# The pressure law of the silicon-emission plateau

**Student:** Dry oxidation of Si(100) uses molecular oxygen, and the interface reaction in this model is first order in it. How can the growth rate then follow a power of pressure below one, with no atomic oxygen present?

**Lecturer:** Through the silicon that the interface emits into the oxide. It slows the interface reaction, and at a fixed interface concentration its removal depends on pressure more weakly than its production does. Let us fix the premises first.

1. The oxide contains dissolved O$_2$ and no atomic oxygen. Henry's law holds at the outer surface, and the concentration is uniform through the film: $C_O = HP$.
2. The interface removes $R$ silicon atoms from the crystal per unit area and time. A fraction $\nu$ of them enters the oxide as mobile silicon, and the rest is oxidised at the interface. None is sent into the crystal.
3. Mobile silicon at the interface, at concentration $C_I$, slows the reaction linearly:
$$R = R_0\left(1-\frac{C_I}{C_0}\right),\qquad R_0 = kHP .$$
Here $C_0$ is the concentration at which the reaction would stop.
4. Mobile silicon diffuses in the oxide with diffusivity $D$. O$_2$ oxidises it there at the rate $\kappa C_O C$ per unit volume, first order in each partner.
5. The profile $C(x)$ is quasi-steady, and the motion of the oxide itself carries a small part of the silicon flux. We shall derive the number that has to be small.
6. $H$, $k$, $\nu$, $C_0$, $D$ and $\kappa$ do not depend on pressure or thickness.

The coordinate $x$ runs from the interface, $x=0$, to the outer surface, $x=X$. A flux is positive towards the outer surface.

**Student:** Premise 3 says that $R$ is proportional to $P$ if $C_I$ is fixed. So everything hangs on how $C_I$ responds to pressure?

**Lecturer:** Yes. We need a second relation between $R$ and $C_I$, and the diffusion problem supplies it.

## The silicon profile

**Lecturer:** In a thin slice of oxide, the silicon that diffuses in minus the silicon that diffuses out equals the silicon oxidised there. With Fick's law this is
$$D\,\frac{d^2C}{dx^2} = \kappa C_O\, C .$$
Since $C_O$ is uniform, the coefficients are constant. The equation defines a length,
$$\lambda = \sqrt{\frac{D}{\kappa C_O}} = \sqrt{\frac{D}{\kappa HP}} ,$$
and its solutions are combinations of $e^{x/\lambda}$ and $e^{-x/\lambda}$.

**Student:** You need two boundary conditions. One is $C(0)=C_I$. What happens at the outer surface? If you assume a perfect sink there, your pressure law may be a product of that assumption.

**Lecturer:** Then let us leave the sink open. Suppose the surface takes up and oxidises silicon with a flux $sC(X)$, where $s\ge 0$ is arbitrary. The second condition is
$$-D\,C'(X) = s\,C(X).$$
Define $\sigma = s\lambda/D$. The profile that meets both conditions is
$$C(x)=C_I\,\frac{\cosh\frac{X-x}{\lambda}+\sigma\sinh\frac{X-x}{\lambda}}{\cosh\frac{X}{\lambda}+\sigma\sinh\frac{X}{\lambda}} .$$
At $x=0$ the fraction is 1. At $x=X$ the numerator is 1, while the numerator of $-\lambda C'$ is $\sigma$. Hence $-DC'(X)=(\sigma D/\lambda)\,C(X)=sC(X)$, as required.

The flux that leaves the interface follows by differentiation at $x=0$. With $t=\tanh(X/\lambda)$,
$$J = -D\,C'(0) = \frac{D C_I}{\lambda}\,\Phi,\qquad \Phi=\frac{t+\sigma}{1+\sigma t}.$$

**Student:** The unknown sink is still there, in $\Phi$.

**Lecturer:** It is, but its room is small once the film is much thicker than $\lambda$. Differentiate with respect to $\sigma$:
$$\frac{\partial \Phi}{\partial\sigma}=\frac{1-t^2}{(1+\sigma t)^2}>0 .$$
So $\Phi$ rises steadily from $t$ at $\sigma=0$, a surface that takes no silicon, towards $1/t$ as $\sigma\to\infty$, a perfect sink. For every sink strength,
$$t\le\Phi\le\frac1t .$$
When $X\gg\lambda$, $t$ tends to 1 and both bounds close on $\Phi=1$. The flux becomes
$$J=\frac{DC_I}{\lambda}=C_I\sqrt{D\kappa HP}.$$

**Student:** Can you get that without the hyperbolic functions?

**Lecturer:** In the thick-film limit the profile is $C_Ie^{-x/\lambda}$. All the emitted silicon is oxidised inside the oxide, so the flux has to equal the total oxidation rate per unit area:
$$\int_0^\infty \kappa HP\,C_I e^{-x/\lambda}\,dx=\kappa HP\,C_I\lambda=C_I\sqrt{D\kappa HP}.$$
This also shows where the square root comes from. A higher pressure raises the oxidation rate per mobile atom in proportion to $P$. It also shortens the layer that contains those atoms, in proportion to $P^{-1/2}$. The product grows as $P^{1/2}$.

## The plateau rate

**Lecturer:** In the quasi-steady state, the emission equals the flux into the oxide:
$$\nu R = C_I\sqrt{D\kappa HP}.$$
Solve this for $C_I$ and divide by $C_0$:
$$\frac{C_I}{C_0}=\frac{\nu R}{C_0\sqrt{D\kappa HP}}=\beta\,\frac{R}{R_0},\qquad \beta=\frac{\nu R_0}{C_0\sqrt{D\kappa HP}} .$$
Put it into premise 3:
$$R=R_0-\beta R\quad\Longrightarrow\quad R=\frac{R_0}{1+\beta}.$$
With $R_0=kHP$,
$$\beta=\frac{\nu k}{C_0}\sqrt{\frac{HP}{D\kappa}}\;\propto\;P^{1/2}.$$

**Student:** Why call it a plateau?

**Lecturer:** Because $X$ has dropped out. At finite thickness the same balance, with $\Phi$ kept, gives
$$R(X)=\frac{R_0}{1+\beta/\Phi}.$$
For a perfect sink, $\Phi=1/t$ and the rate is $R_0/(1+\beta t)$. It starts at $R_0$ for $X\to0$ and falls to the plateau as the film outgrows $\lambda$. For a surface that takes no silicon, $\Phi=t$ and the rate rises to the same plateau from below. The ratio to the plateau value is
$$\frac{R(X)}{R}=\frac{\Phi(1+\beta)}{\Phi+\beta}.$$
This ratio lies between $\Phi$ and 1, so it too is confined between $t$ and $1/t$.

**Student:** And does $R$ give the growth rate of the oxide, even though some silicon is emitted?

**Lecturer:** On the plateau, yes. The amount of mobile silicon stored in the profile is constant there, so each atom removed from the crystal is matched by one atom oxidised. If the oxide contains $N$ silicon atoms per unit volume, then $dX/dt=R/N$. The constant $N$ does not affect the pressure exponent.

## The local exponent

**Lecturer:** Define the local exponent as the slope on logarithmic axes, $n=d\ln R/d\ln P$. Take the logarithm of the plateau rate:
$$\ln R=\ln R_0-\ln(1+\beta).$$
The first term contributes 1. Because $\beta\propto P^{1/2}$, we have $d\beta/d\ln P=\beta/2$, so
$$n=1-\frac{1}{1+\beta}\cdot\frac{\beta}{2}=\frac{2+\beta}{2(1+\beta)}.$$
Written as
$$n=\frac12+\frac{1}{2(1+\beta)},$$
it shows that $n$ falls steadily as $\beta$ grows, from 1 for $\beta\to0$ to $1/2$ for $\beta\to\infty$.

**Student:** What sets the rate at the half-power end?

**Lecturer:** Invert the plateau rate:
$$\frac1R=\frac{1}{R_0}+\frac{1}{R_c},\qquad R_c=\frac{R_0}{\beta}=\frac{C_0\sqrt{D\kappa HP}}{\nu}.$$
These are two resistances in series. The first belongs to the interface reaction and the second to the clearing of emitted silicon. When $\beta\gg1$ the second dominates, $R$ tends to $R_c$, and the reaction constant $k$ has disappeared from the rate. The interface then runs as fast as the oxide can clear its emitted silicon.

**Student:** I could object that you put the half in by hand, through premise 4.

**Lecturer:** Test that by changing the premise. Let the first-order loss rate of mobile silicon vary as $P^m$, with $0\le m<2$. The flux then varies as $P^{m/2}$, so $\beta\propto P^{1-m/2}$. The same differentiation gives
$$n=1-\left(1-\frac m2\right)\frac{\beta}{1+\beta}=\frac{1+\frac m2\beta}{1+\beta}\;\longrightarrow\;\frac m2\quad(\beta\to\infty).$$
For a loss rate that ignores pressure, $m=0$, the rate would saturate with $n\to0$. For oxidation by molecular oxygen, $m=1$, the end point is $1/2$. So the half is the order of the silicon loss in O$_2$, halved by diffusion.

## Could atomic oxygen imitate this?

**Student:** If O$_2$ dissociates in equilibrium, $\mathrm{O_2}\rightleftharpoons2\,\mathrm{O}$, the atomic concentration goes as $P^{1/2}$ by mass action. Then a parallel atomic reaction also yields exponents between $1/2$ and 1. How would I tell the two models apart?

**Lecturer:** By the direction in which the exponent moves. Let the molecular and atomic channels add, with positive constants $a$ and $b$:
$$R_{\rm par}=aP+bP^{1/2}.$$
Its local exponent is
$$n_{\rm par}=\frac{aP^{1/2}+b/2}{aP^{1/2}+b}=1-\frac{b}{2(aP^{1/2}+b)} .$$
It rises with pressure, from $1/2$ towards 1. The silicon-emission exponent falls with pressure, from 1 towards $1/2$. In parallel the faster channel dominates, and at high pressure that is the linear one. In series the slower step dominates, and at high pressure that is the square-root one.

**Student:** Then how wide a pressure range do I need to see the exponent move?

**Lecturer:** Differentiate $n$ once more:
$$\frac{dn}{d\ln P}=-\frac{1}{2(1+\beta)^2}\cdot\frac{\beta}{2}=-\frac{\beta}{4(1+\beta)^2}.$$
Since $(1+\beta)^2\ge4\beta$, the magnitude is at most $1/16$, reached at $\beta=1$, where $n=3/4$. Between pressures $P_1$ and $P_2>P_1$ the exponent can therefore fall by at most
$$\frac{1}{16}\ln\frac{P_2}{P_1}.$$

**Student:** Suppose I have just two plateau rates, at $P_1$ and $P_2$. Do I need all six constants to find $\beta$?

**Lecturer:** No. Let $g=R_2/R_1$ and $q=\sqrt{P_2/P_1}>1$. Then $\beta_2=q\beta_1$, and
$$g=q^2\,\frac{1+\beta_1}{1+q\beta_1}\quad\Longrightarrow\quad \beta_1=\frac{q^2-g}{q\,(g-q)} .$$
A positive, finite $\beta_1$ requires $q<g<q^2$. A pair of rates outside that interval contradicts the premises.

## What has to be small

**Student:** You promised a number for premise 5. The oxide moves away from the interface as it grows, and it carries mobile silicon along.

**Lecturer:** Relative to the interface, the oxide moves at no more than $v=R/N$, if its density is constant. The carried flux is then at most $vC$. The diffusive flux in the exponential profile is $DC/\lambda$. Their ratio is at most
$$\varepsilon=\frac{v\lambda}{D}=\frac{R\lambda}{ND}=\frac{C_I}{\nu N},$$
where the last step uses $\nu R=DC_I/\lambda$. From $C_I/C_0=\beta R/R_0$ we also have $C_I=C_0\,\beta/(1+\beta)$.

The same number controls the quasi-steady assumption. A mobile atom lives for a time $1/(\kappa C_O)=\lambda^2/D$. In that time the film grows by $v\lambda^2/D$, which is the fraction $\varepsilon$ of the profile length $\lambda$.

**Student:** And the uniform O$_2$ concentration? Oxygen has to diffuse in, so it must have a gradient.

**Lecturer:** Each silicon atom takes one O$_2$ molecule to become SiO$_2$. The inward O$_2$ flux at any depth is therefore at most $R$. With O$_2$ diffusivity $D_O$, the concentration drop across the film is at most $RX/D_O$. Relative to $HP$ this is
$$\delta=\frac{RX}{D_O HP}=\frac{kX}{D_O(1+\beta)} .$$
The plateau thus occupies a window of thickness:
$$\lambda\ll X\ll\frac{D_O(1+\beta)}{k}.$$

**Student:** But $\lambda$ grows as I lower the pressure. Doesn't the window close before I reach $n=1$?

**Lecturer:** It can. The end $n\to1$ is a statement about small $\beta$. To observe it on a plateau, the parameters have to give $\beta\ll1$ at a pressure where $\lambda\ll D_O/k$ still holds. At fixed parameters, $\lambda\propto P^{-1/2}$ eventually exceeds that bound as $P\to0$.

## Numerical illustration

**Student:** Let us put in numbers for Si(100) in dry O$_2$ at 800 °C, from 1 to 20 atm.

**Lecturer:** We use a model oxide with assumed parameters for this temperature, so the results belong to the model:

| Assumed parameter | Value | Unit |
|---|---|---|
| $H$ | 5 × 10¹⁶ | cm$^{-3}$ atm$^{-1}$ |
| $k$ | 2 × 10⁻⁵ | cm/s |
| $\nu$ | 0.3 | none |
| $C_0$ | 2 × 10¹⁹ | cm$^{-3}$ |
| $D$ | 10⁻¹⁴ | cm$^2$/s |
| $\kappa$ | 8 × 10⁻¹⁹ | cm$^3$/s |
| $N$ | 2 × 10²² | cm$^{-3}$ |
| $D_O$ | 10⁻⁹ | cm$^2$/s |

Take the film at a thickness of 20 nm. The formulas for $\lambda$, $\beta$, $R/N$ and $n$ then give:

| Quantity | At 1 atm | At 20 atm |
|---|---|---|
| $\lambda$ (nm) | 5 | 1.12 |
| $\beta$ | 0.750 | 3.35 |
| growth rate (nm per hour) | 1.03 | 8.27 |
| local exponent $n$ | 0.786 | 0.615 |
| $\varepsilon$ | 0.00143 | 0.00257 |
| $\delta$ | 0.0229 | 0.00919 |

**Student:** First the premises. Is this film on the plateau at the lower pressure, where $\lambda$ is longer?

**Lecturer:** There $1-\tanh(X/\lambda)$ is 6.71 × 10⁻⁴, so the outer surface can shift the rate by less than one part in a thousand below the plateau value. The table shows $\varepsilon$ and $\delta$ well below 1 at both pressures.

**Student:** And the pressure law itself?

**Lecturer:** The pressure rises by a factor of 20, and the growth rate by a factor of 8.04. A linear law would give 20, and a pure square-root law would give 4.47. The mean exponent over the interval is
$$\bar n=\frac{\ln(R_2/R_1)}{\ln(P_2/P_1)},$$
which equals 0.696. It lies between the two local exponents in the table. The local exponent falls by 0.171, within the bound $\frac1{16}\ln(P_2/P_1)$, which is 0.187 here. In this model, molecular oxygen alone produces the sublinear growth.

The series law $1/R=1/R_0+1/R_c$ is plotted here as growth rate against pressure, with the assumed parameters held fixed and the film taken to be on the plateau at every pressure. The plateau rate bends away from the linear limit $R_0/N$ and approaches the square-root limit $R_c/N$ as the pressure rises. The two limits cross at $\beta=1$, here at 1.78 atm, where the plateau rate is half of either.

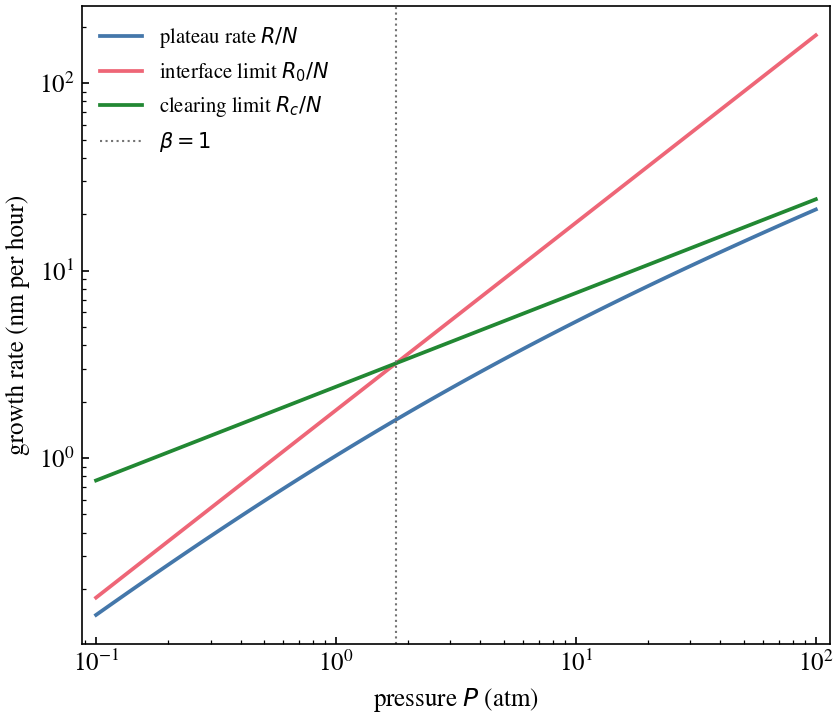

